# The Demkov model: two levels with an exponential coupling

## Premises

**Student:** Two levels with a fixed energy difference do not cross. If a coupling between them rises and falls exponentially, how much population can it leave in the second level?

**Lecturer:** Fix the premises first. The system has two orthonormal states, and the amplitudes of $|\psi\rangle=c_1|1\rangle+c_2|2\rangle$ obey

$$
i\hbar\frac{d}{dt}\begin{pmatrix}c_1\\c_2\end{pmatrix}=H\begin{pmatrix}c_1\\c_2\end{pmatrix},\qquad
H=\frac{\hbar}{2}\begin{pmatrix}-\Delta&\Omega(t)\\ \Omega(t)&\Delta\end{pmatrix},\qquad
\Omega(t)=\Omega_0e^{-|t|/T}. \tag{1}
$$

Here $\Omega_0$ and $T$ are positive and $\Delta$ is a real constant of either sign. The energy of state 2 minus that of state 1 is $\hbar\Delta$, and the coupling matrix element is $\hbar\Omega/2$. I have removed the mean of the two diagonal energies, because a multiple of the unit matrix changes the common phase and no population. Since $H$ is Hermitian, $|c_1|^2+|c_2|^2$ is conserved, and we set it to 1. The system starts in state 1, so $c_2\to0$ as $t\to-\infty$. We want $P$, the limit of $|c_2|^2$ as $t\to+\infty$.

**Student:** That makes three parameters. Do they matter separately?

**Lecturer:** Two combinations of them do. Define

$$
s=\frac tT,\qquad a=\frac{\Omega_0T}{2},\qquad \delta=\frac{\Delta T}{2},\qquad x=a\,e^{-|s|}.
$$

Multiplying (1) by $T/\hbar$ gives

$$
i\frac{dc_1}{ds}=-\delta\,c_1+x\,c_2,\qquad i\frac{dc_2}{ds}=x\,c_1+\delta\,c_2, \tag{2}
$$

so $P$ is a function of $a$ and $\delta$.

## The incoming half

**Student:** The coupling has a kink at $t=0$. I don't see how one special function can cover both sides.

**Lecturer:** We treat the two sides separately. The equations are of first order with bounded coefficients, so the amplitudes are continuous at the kink, and that is the matching condition. For $t<0$ the variable $x=ae^{s}$ rises monotonically from 0 to $a$, so it can replace time, with $d/ds=x\,d/dx$. Dividing (2) by $ix$ gives

$$
\left(\frac{d}{dx}-\frac{i\delta}{x}\right)c_1=-ic_2,\qquad
\left(\frac{d}{dx}+\frac{i\delta}{x}\right)c_2=-ic_1. \tag{3}
$$

Apply the first bracket to the second equation. The right side becomes $(-i)^2c_2=-c_2$. On the left the terms with a first derivative of $c_2$ cancel, differentiating $i\delta/x$ gives $-i\delta/x^2$, and the product of the two $1/x$ terms gives $\delta^2/x^2$. With primes for $d/dx$,

$$
c_2''+\left(1-\frac{g}{x^2}\right)c_2=0,\qquad g=i\delta-\delta^2.
$$

Now put $c_2=\sqrt{x}\,f$. Then $c_2''=\sqrt{x}\,[f''+f'/x-f/(4x^2)]$, and

$$
f''+\frac{f'}{x}+\left(1-\frac{\nu^2}{x^2}\right)f=0,\qquad \nu^2=g+\frac14 .
$$

This is Bessel's equation. Because $g+\tfrac14=(\tfrac12+i\delta)^2$, its order is

$$
\nu=\frac12+i\delta=\frac{1+i\Delta T}{2}.
$$

**Student:** A complex order? Then I can't discard a solution for blowing up at the origin. With your factor $\sqrt x$, both stay finite.

**Lecturer:** They do, and the initial condition makes the choice. Since $\nu$ is not an integer, $J_\nu$ and $J_{-\nu}$ are independent, and

$$
c_2=\sqrt{x}\,\bigl[A\,J_\nu(x)+B\,J_{-\nu}(x)\bigr].
$$

The distant past is $x\to0$, where the first term of the power series gives $J_\mu(x)\simeq(x/2)^\mu/\Gamma(1+\mu)$ for each order $\mu$ we need. The $A$ term behaves as $x^{1+i\delta}$ and vanishes. The $B$ term behaves as $x^{-i\delta}$, which has constant modulus and describes population already in state 2. Hence $B=0$.

The other amplitude follows from the second of equations (3) and the recurrence $J_\nu'+(\nu/x)J_\nu=J_{\nu-1}$:

$$
c_1=iA\sqrt{x}\left[J_\nu'+\frac{\tfrac12+i\delta}{x}J_\nu\right]=iA\sqrt{x}\,J_{\nu-1}(x).
$$

As $x\to0$ this behaves as $iA\sqrt2\,(x/2)^{i\delta}/\Gamma(\nu)$, and its modulus must tend to 1. A star will denote complex conjugation. Since $\nu^*=1-\nu$, Euler's reflection formula gives

$$
|\Gamma(\nu)|^2=\Gamma(\nu)\Gamma(1-\nu)=\frac{\pi}{\sin\pi\nu}=\frac{\pi}{\cosh\pi\delta}.
$$

So $|A|^2=\pi/(2\cosh\pi\delta)$. The common phase is free, and I choose it so that $iA$ is positive:

$$
c_1=N\sqrt{x}\,J_{\nu-1}(x),\qquad c_2=-iN\sqrt{x}\,J_\nu(x),\qquad N^2=\frac{\pi}{2\cosh\pi\delta}. \tag{4}
$$

One more identity will be needed. For positive $x$, conjugating the power series of a Bessel function conjugates its order. As $(\nu-1)^*=-\nu$,

$$
J_{\nu-1}(x)^*=J_{-\nu}(x). \tag{5}
$$

## The outgoing half

**Student:** The second half of the pulse is the mirror image of the first. Why doesn't it undo the first half and give $P=0$?

**Lecturer:** Undoing the evolution takes the adjoint of the propagator. The mirror image gives its transpose. Let $U$ propagate from $t=-L$ to $t=0$. Cut that interval into $n$ slices of length $\tau=L/n$, with midpoints $t_k$ in increasing order, and put $E_k=\exp[-iH(t_k)\tau/\hbar]$. Then $U$ is the limit of $E_n\cdots E_2E_1$ as $n\to\infty$.

Because $H(-t)=H(t)$, the evolution from 0 to $L$ meets the same factors in the opposite order, $E_1E_2\cdots E_n$. Because $H$ is a symmetric matrix, each $E_k$ is symmetric, and the reversed product is the transpose of the original one. The propagator of the whole interval is therefore $U^{\mathsf T}U$.

Next, $U$ is unitary, and its determinant is 1 because $H$ has zero trace. Such a matrix is fixed by its first column:

$$
U=\begin{pmatrix}\alpha&-\beta^*\\ \beta&\alpha^*\end{pmatrix},\qquad
\bigl(U^{\mathsf T}U\bigr)_{21}=\alpha^*\beta-\alpha\beta^*=2i\,\mathrm{Im}(\alpha^*\beta).
$$

**Student:** But the phase $x^{i\delta}$ keeps turning as you go back in time. Your $\alpha$ and $\beta$ have no limit as $L\to\infty$ unless $\delta=0$.

**Lecturer:** That phase is common to both, and it cancels in $\alpha^*\beta$. At $t=-L$, solution (4) equals $|1\rangle$ times a phase factor, plus a remainder whose norm tends to zero as $L\to\infty$. Unitary evolution preserves the norm of that remainder. So $\alpha^*\beta$ tends to $c_1^*c_2$ evaluated at $t=0$, that is, at $x=a$. By (4) and (5),

$$
c_1^*c_2=-iN^2a\,J_\nu(a)J_{-\nu}(a).
$$

Taking twice the imaginary part and inserting $N^2$, we find the transition amplitude

$$
c_1^*c_2-c_1c_2^*=-iS,\qquad S=\frac{\pi a}{\cosh\pi\delta}\,\mathrm{Re}\bigl[J_\nu(a)J_{-\nu}(a)\bigr]. \tag{6}
$$

Its squared modulus is the result:

$$
\boxed{\,P=(\pi a)^2\,\mathrm{sech}^2\!\left(\frac{\pi\Delta T}{2}\right)\Bigl\{\mathrm{Re}\bigl[J_\nu(a)J_{-\nu}(a)\bigr]\Bigr\}^2\,} \tag{7}
$$

Under premises (1) it holds for every $a>0$ and every real $\Delta$. Reversing the sign of $\Delta$ conjugates the Bessel product and leaves its real part unchanged, so $P$ is even in $\Delta$.

## Two checks

**Student:** I want to see it reproduce something I can get without Bessel functions.

**Lecturer:** Take $\Delta=0$ first. The Hamiltonians at different times then commute, and (2) is solved by $c_1=\cos\theta$, $c_2=-i\sin\theta$, where $\theta$ is the integral of $x$ over $s$ from $-\infty$. Over the whole pulse that integral is $2a$, so $P=\sin^2 2a$. In (7) we have $\nu=\tfrac12$, with $J_{1/2}(a)=\sqrt{2/(\pi a)}\,\sin a$ and $J_{-1/2}(a)=\sqrt{2/(\pi a)}\,\cos a$. Their product is $\sin(2a)/(\pi a)$, which gives the same $P$.

Now take $a\to0$ at fixed $\delta$. First-order perturbation theory gives an amplitude of modulus

$$
\int_{-\infty}^{\infty}a\,e^{-|s|}e^{2i\delta s}\,ds=\frac{2a}{1+4\delta^2}.
$$

**Student:** That is a Lorentzian. Your formula has a hyperbolic secant in front.

**Lecturer:** The Bessel functions cancel it. The leading terms of their series and the reflection formula give

$$
J_\nu(a)J_{-\nu}(a)\to\frac{1}{\Gamma(1+\nu)\Gamma(1-\nu)}=\frac{\sin\pi\nu}{\pi\nu}=\frac{\cosh\pi\delta}{\pi\nu}.
$$

Then (6) becomes $S\simeq a\,\mathrm{Re}(1/\nu)=2a/(1+4\delta^2)$, as required.

## Strong coupling

**Student:** Then does the hyperbolic secant mean anything?

**Lecturer:** It sets the envelope in the opposite limit, $a\to\infty$ at fixed $\delta$. Use Hankel's expansion, valid for fixed complex order and large positive argument. With $\chi_\pm=a\mp\pi\nu/2-\pi/4$ and $g=\nu^2-\tfrac14$ as before,

$$
J_{\pm\nu}(a)=\sqrt{\frac{2}{\pi a}}\left\{\left[1-\frac{g(g-2)}{8a^2}\right]\cos\chi_\pm-\frac{g}{2a}\sin\chi_\pm+O(a^{-3})\right\}.
$$

To the same order this is

$$
J_{\pm\nu}(a)=\sqrt{\frac{2}{\pi a}}\left\{\left(1+\frac{g}{4a^2}\right)\cos\left(\chi_\pm+\frac{g}{2a}\right)+O(a^{-3})\right\}, \tag{8}
$$

as you see by expanding the cosine in $g/(2a)$. Multiply the two functions. The arguments of the cosines have the sum $2a+g/a-\pi/2$ and the difference $-\pi\nu$, and $\cos\pi\nu=-i\sinh\pi\delta$. The product formula for cosines therefore gives

$$
\pi a\,J_\nu(a)J_{-\nu}(a)=\left(1+\frac{g}{2a^2}\right)\left[\sin\left(2a+\frac ga\right)-i\sinh\pi\delta\right]+O(a^{-3}).
$$

Write $2a+g/a=\phi+i\delta/a$, with $\phi=2a-\delta^2/a$. The two factors are then

$$
1-\frac{\delta^2}{2a^2}+\frac{i\delta}{2a^2}
\qquad\text{and}\qquad
\left(1+\frac{\delta^2}{2a^2}\right)\sin\phi+i\left(\frac{\delta}{a}\cos\phi-\sinh\pi\delta\right)+O(a^{-3}).
$$

In the real part of their product the two corrections $\delta^2/(2a^2)$ cancel, and the imaginary parts contribute $\delta\sinh(\pi\delta)/(2a^2)$. Thus

$$
S=\mathrm{sech}(\pi\delta)\left[\sin\left(2a-\frac{\delta^2}{a}\right)+\frac{\delta\sinh\pi\delta}{2a^2}\right]+O(a^{-3}). \tag{9}
$$

Dropping the terms that vanish as $a\to\infty$ leaves

$$
P\simeq\mathrm{sech}^2\!\left(\frac{\pi\Delta T}{2}\right)\sin^2(\Omega_0T). \tag{10}
$$

The phase $\Omega_0T=2a$ is half the pulse area $\int\Omega\,dt$.

**Student:** So I make $T$ long, $a$ becomes large, and (10) says that $P$ dies exponentially.

**Lecturer:** That is a different limit. Lengthening $T$ increases $\delta$ along with $a$, whereas we held $\delta$ fixed. The two corrections displayed in (9) are small when $\delta^2\ll a$ and $\delta\sinh\pi\delta\ll2a^2$. At fixed $\Omega_0$ and nonzero $\Delta$, both conditions are violated as $T\to\infty$, and you must return to (7).

## One passage and two

**Student:** I still object to (10). The levels never cross, and a stronger coupling pushes them further apart. Why doesn't the envelope shrink as $\Omega_0$ grows?

**Lecturer:** Follow the instantaneous eigenstates, taking $\delta\ne0$. The eigenvalues of $H$ are $\pm(\hbar/T)\sqrt{x^2+\delta^2}$. For $x\ll|\delta|$ the eigenstates approach $|1\rangle$ and $|2\rangle$. For $x\gg|\delta|$ they approach $|\pm\rangle=(|1\rangle\pm|2\rangle)/\sqrt2$, with $|+\rangle$ the upper one. The mixing depends on the ratio $x/|\delta|$, which on the way in equals $(a/|\delta|)e^{t/T}$. For $a>|\delta|$ this ratio passes through 1 at $t=-T\ln(a/|\delta|)$. Raising $\Omega_0$ moves that changeover to an earlier time, but alters neither its duration nor the gap while it takes place.

We can read off the outcome of this first passage. The leading terms of (8), inserted in (4) with the help of (5), give at $t=0$

$$
c_1\simeq\frac{\cos(a-i\pi\delta/2)}{\sqrt{\cosh\pi\delta}},\qquad
c_2\simeq\frac{-i\sin(a-i\pi\delta/2)}{\sqrt{\cosh\pi\delta}}.
$$

The amplitudes on $|\pm\rangle$ are therefore

$$
b_\pm=\frac{c_1\pm c_2}{\sqrt2}\simeq\frac{e^{\mp\pi\delta/2}\,e^{\mp ia}}{\sqrt{2\cosh\pi\delta}}. \tag{11}
$$

For $\Delta>0$, state 1 is the lower state and continues adiabatically into $|-\rangle$. The probability of having left that branch is $|b_+|^2\to1/(1+e^{2\pi\delta})$. For $\Delta<0$, state 1 continues into $|+\rangle$, and the probability of having left is $|b_-|^2\to1/(1+e^{-2\pi\delta})$. In both cases the single-pass probability of a nonadiabatic transition, in the limit $a\to\infty$, is

$$
p=\frac{1}{1+e^{\pi|\Delta|T}}. \tag{12}
$$

**Student:** Then I can end in state 2 by jumping on the way in and staying on the way out, or the other way round. That makes $2p(1-p)$, with no oscillation.

**Lecturer:** You have added probabilities where the amplitudes add. Express the amplitude (6) through $b_\pm$ and use (11):

$$
c_1^*c_2-c_1c_2^*=b_-^*b_+-b_+^*b_-\simeq\sqrt{p(1-p)}\,\bigl(e^{-2ia}-e^{2ia}\bigr).
$$

The two terms are your two routes, one through $|+\rangle$ and one through $|-\rangle$ at $t=0$. They have equal moduli, and together they give

$$
P\simeq4p(1-p)\sin^2 2a.
$$

Since $p(1-p)=1/(4\cosh^2\pi\delta)$, this is (10) again. Your $2p(1-p)$ is its average over the phase.

## A numerical illustration: Na⁺ + K

**Student:** Where would a collision supply an exponential in time?

**Lecturer:** From an exponential in distance. Take a model of the charge exchange $\mathrm{Na^++K\to Na+K^+}$. State 1 has the active electron on potassium and state 2 has it on sodium. We assume that these two states are orthonormal, that their energy difference is independent of the internuclear distance $R$, and that their entire coupling is $V_0e^{-R/\ell}$. We prescribe the nuclear motion as a straight line at constant relative speed $v$, in the limit of zero impact parameter, so that $R=v|t|$. This gives (1) with

$$
T=\frac{\ell}{v},\qquad \Omega_0=\frac{2V_0}{\hbar},\qquad a=\frac{V_0\ell}{\hbar v},\qquad \delta=\frac{\Delta\,\ell}{2v}.
$$

The assumed model parameters are $\hbar\Delta$ = −0.8 eV, $V_0$ = 5 eV and $\ell$ = 1 Å. Take $v$ = 10⁵ m/s, which for a sodium ion of mass 23 amu incident on an atom at rest is a kinetic energy of 1.19 keV.

Then $T$ = 1.00 × 10⁻¹⁵ s, $a$ = 7.60 and $\delta$ = −0.608. The changeover $x=|\delta|$ lies at the distance $\ell\ln[2V_0/(\hbar|\Delta|)]$ = 2.53 Å. The single-pass probability (12) is $p$ = 0.0215, and the envelope $4p(1-p)$ is 0.0841. The real part of the Bessel product is 0.0231. The three formulas give:

| Formula | Charge-exchange probability |
|---|---|
| Bessel formula (7) | 0.0256 |
| Square of the expansion (9) | 0.0256 |
| Leading form (10) | 0.0204 |

**Student:** The leading form is too low by 20 per cent, although $a$ is more than ten times $|\delta|$.

**Lecturer:** Equation (9) accounts for that. The phase $2a$ = 15.19 rad is reduced by $\delta^2/a$ = 0.0486 rad, which changes the sine from 0.493 to 0.534. The second term in the bracket adds 0.0174. With both corrections the probability agrees with (7) to within one per cent. For this model and this trajectory, the electron ends on sodium with probability $P$ = 0.0256.

The comparison of (7), (9) and (10) extends to other couplings if we vary $a$ through $V_0$ and hold $\delta$ = −0.608 fixed, as in the figure. The maxima of the Bessel formula lie alternately above and below the envelope $4p(1-p)$ = 0.0841 and approach it as $a$ grows, while the square of (9) joins the full curve much sooner than the leading form does. Our example, $a$ = 7.60, lies on the flank of an oscillation, where a small shift of phase changes $P$ appreciably.

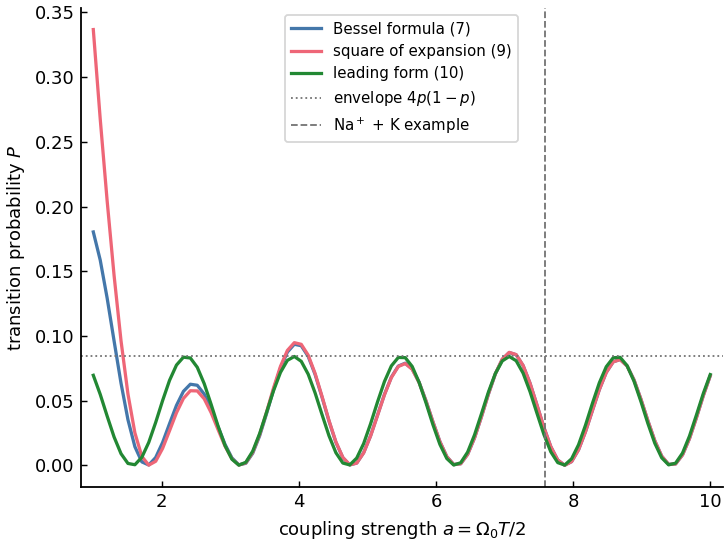

